# Steady-state residue behind an emission barrier: limits and scaling

**Problem.** A hole-collecting photodiode with capacitance $C$ = 2 fF at $T$ = 320 K empties over a barrier during a transfer pulse of length $t$ in every frame. Between pulses it collects $S$ holes. Find the steady residue $r$ at the end of a pulse, its limits in each parameter, the crossovers and the numbers.

**Premises and conventions.** $N$ is the number of stored holes minus the number at a reference level, so it may be negative as long as the diode still contains holes. $q>0$ is the elementary charge. Each stored hole lowers the barrier for holes by $q^2/C$, with $C$ constant. Emission is proportional to $\exp(-\text{barrier}/kT)$, a barrier remains throughout the pulse, and no holes return. Then

$$\frac{dN}{dt}=-\frac{N_s}{\tau}\,e^{N/N_s},\qquad N_s=\frac{CkT}{q^2},$$

where $N_s/\tau$ is the emission rate at $N=0$. $N$ is treated as continuous and without fluctuations.

## (a) The residue

Separating variables gives, for a pulse that starts at $N_0$,

$$e^{-N(t)/N_s}=e^{-N_0/N_s}+\frac{t}{\tau}.$$

In the steady state $N_0=r+S$ and $N(t)=r$. Hence $e^{-r/N_s}\left(1-e^{-S/N_s}\right)=t/\tau$, and

$$\boxed{\,r=N_s\ln\!\left[\frac{\tau}{t}\left(1-e^{-S/N_s}\right)\right]\,}$$

This state is reached from any start. With $y=e^{-r/N_s}$ after each pulse, one frame maps $y$ to $e^{-S/N_s}y+t/\tau$. The deviation of $y$ from its fixed point therefore shrinks by the factor $e^{-S/N_s}$ per frame. For $S\ll N_s$, a reduction by $e$ takes $N_s/S$ frames.

## (b) Dimensional analysis

The rate equation keeps its form if $N$, $N_s$ and $S$ are multiplied by one factor, or $t$ and $\tau$ by another. Five quantities thus reduce to three:

$$\rho=\frac{r}{N_s},\quad s=\frac{S}{N_s},\quad \theta=\frac{t}{\tau},\qquad \rho=-\ln\theta+\ln\left(1-e^{-s}\right).$$

Signal and pulse length contribute separate terms. At fixed $s$ and $\theta$, $r$ scales as $CT$, while the corresponding potential change $qr/C=(kT/q)\rho$ is independent of $C$.

The time $\tau$ belongs to the chosen reference. Moving the reference to $N=N_1$ changes $\tau$ to $\tau e^{-N_1/N_s}$ and $r$ to $r-N_1$, so the physical level is unchanged.

## (c) Small and large signal

**Small, $S\ll N_s$.** Write $1-e^{-s}=2e^{-s/2}\sinh(s/2)$ and use $\ln[\sinh(s/2)/(s/2)]=s^2/24+\dots$:

$$r=N_s\ln\frac{\tau S}{tN_s}-\frac{S}{2}+\frac{S^2}{24N_s}+\dots$$

The leading term expresses a constant emission rate during the pulse, $S=(N_st/\tau)e^{r/N_s}$. The correction $-S/2$ places the middle of the swing from $r+S$ to $r$ at the level of that constant rate.

**Large, $S\gg N_s$.** Expanding the logarithm in $e^{-s}$ gives

$$r=N_s\ln\frac{\tau}{t}-N_se^{-S/N_s}+\dots$$

The residue saturates because the starting term $e^{-(r+S)/N_s}$ drops out of the pulse equation.

**Crossover.** The leading terms meet at $S=N_s$. There the full result lies $-N_s\ln(1-e^{-1})$ = 0.459 $N_s$ below both. The slope is

$$\frac{\partial r}{\partial S}=\frac{1}{e^{S/N_s}-1},$$

which equals 1 at $S=N_s\ln2$. Below this signal, an added hole per frame raises the residue by more than one hole.

## (d) Short and long pulse

At fixed $S$, define $t_0=\tau(1-e^{-S/N_s})$. Then

$$r=-N_s\ln\frac{t}{t_0}.$$

For $t\ll t_0$ the residue is large and positive on the scale $N_s$; for $t\gg t_0$ it is large and negative. Both sides have the same logarithmic law, without a correction in $t$. The crossover $t=t_0$ is a change of sign. Near it, with $\delta=(t-t_0)/t_0$,

$$r=-N_s\left(\delta-\frac{\delta^2}{2}+\dots\right).$$

Since $r$ depends on $t/\tau$, the limits in $\tau$ are the reverse: small $\tau$ acts as large $t$. At fixed $S$ and $t$, the sign changes at $\tau=t/(1-e^{-S/N_s})$.

If $t<\tau$, the sign also changes with signal, at $S_0=-N_s\ln(1-t/\tau)$. If $t\ge\tau$, $r$ is negative for every finite $S$.

## (e) Small and large capacitance or temperature

Here $S$, $t$ and $\tau$ are held fixed, so $C$ and $T$ act through $N_s\propto CT$.

- **Small $CT$:** $r=N_s\ln(\tau/t)-N_se^{-S/N_s}+\dots$. For $t\ne\tau$ the first term leads and is linear in $CT$; for $t=\tau$ it vanishes and the second term leads.
- **Large $CT$:** $r=N_s\ln[\tau S/(tN_s)]-S/2+\dots$. The first correction is independent of $C$ and $T$.

The crossover $S=N_s$ lies at $C_\times=q^2S/(kT)$ for fixed $T$, or at $T_\times=q^2S/(kC)$ for fixed $C$.

The direction of the change follows from

$$\frac{\partial r}{\partial N_s}=\ln\frac{\tau}{t}+\ln(1-e^{-s})-\frac{s}{e^s-1}.$$

The right side increases with $s$, from $-\infty$ at $s\to0$ to $\ln(\tau/t)$ at $s\to\infty$. For $t<\tau$ it has one zero $s_m$, where $r$ reaches its maximum over $N_s$:

$$r_m=\frac{S}{e^{s_m}-1}.$$

For $t\ge\tau$ there is no maximum at finite positive $N_s$: $r$ falls throughout as $CT$ grows.

## (f) Numbers

The capacitance and temperature give $N_s$ = 344 holes. A tenfold longer pulse lowers $r$ by $N_s\ln10$ = 793 holes.

For the remaining parameters, take a model with assumed values $S$ = 1000 holes per frame, $t$ = 1 µs and $\tau$ = 10 µs. Then $S/N_s$ = 2.91, on the large-signal side of the crossover, and

$r$ = 773 holes, or $qr/C$ = 61.9 mV above the reference potential.

One further hole of signal per frame raises this residue by 0.0579 holes. The deviation of $y$ from its steady value is multiplied by 0.0547 in each frame.

| Crossover in the model | Value |
|---|---|
| Signal, $S=N_s$ | 344 holes |
| Unit slope, $S=N_s\ln2$ | 239 holes |
| Zero residue, $S=S_0$ | 36.3 holes |
| Zero residue, $t=t_0$ | 9.45 µs |
| Zero residue, varying $\tau$ | 1.06 µs |
| Capacitance, $C=C_\times$ | 5.81 fF |
| Temperature ratio, $T_\times/T=S/N_s$ | 2.91 |
| Capacitance at maximum $r$ | 21.3 fF |

The maximum over capacitance is $r_m$ = 3190 holes, at $s_m$ = 0.273.

The next table varies the assumed signal and keeps the other values. Each limiting form includes its first correction: $-S/2$ for small signal and $-N_se^{-S/N_s}$ for large signal.

| $S$ (holes) | $r$, full (holes) | Small-signal form (holes) | Large-signal form (holes) |
|---|---|---|---|
| 10 | −430 | −431 | 458 |
| 100 | 318 | 317 | 535 |
| 1000 | 773 | 660 | 774 |
| 3000 | 793 | 37.9 | 793 |

The small-signal form is closer to the full result in the first two rows, and the large-signal form in the last two. This agrees with the crossover at $S=N_s$.

The steady residue $r$ is plotted against the signal $S$ together with the leading terms of its two limits, for $C$ = 2 fF, $T$ = 320 K, $t$ = 1 µs and $\tau$ = 10 µs. The full result follows the logarithmic rise at small signal and levels off at the constant large-signal value. At $S=N_s$, where the leading terms meet, it lies 158 holes below both.

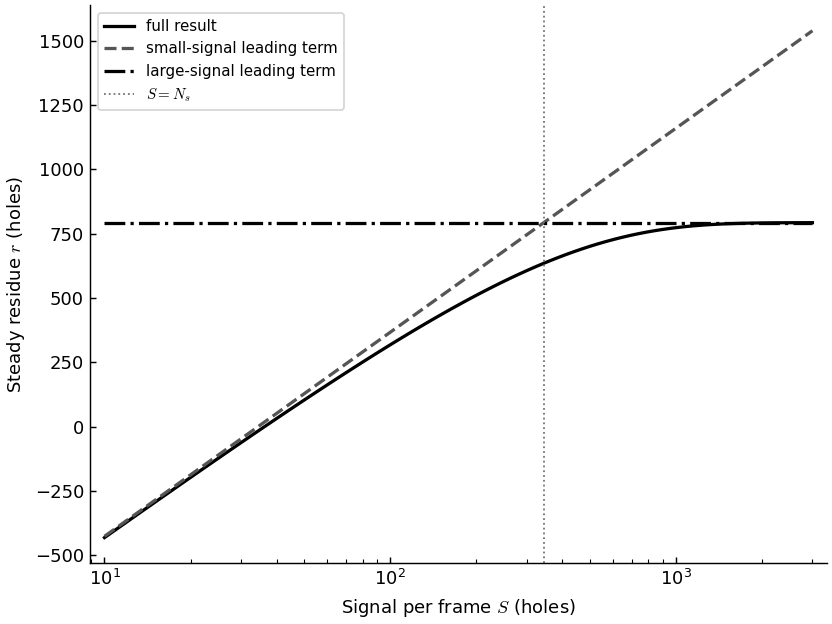

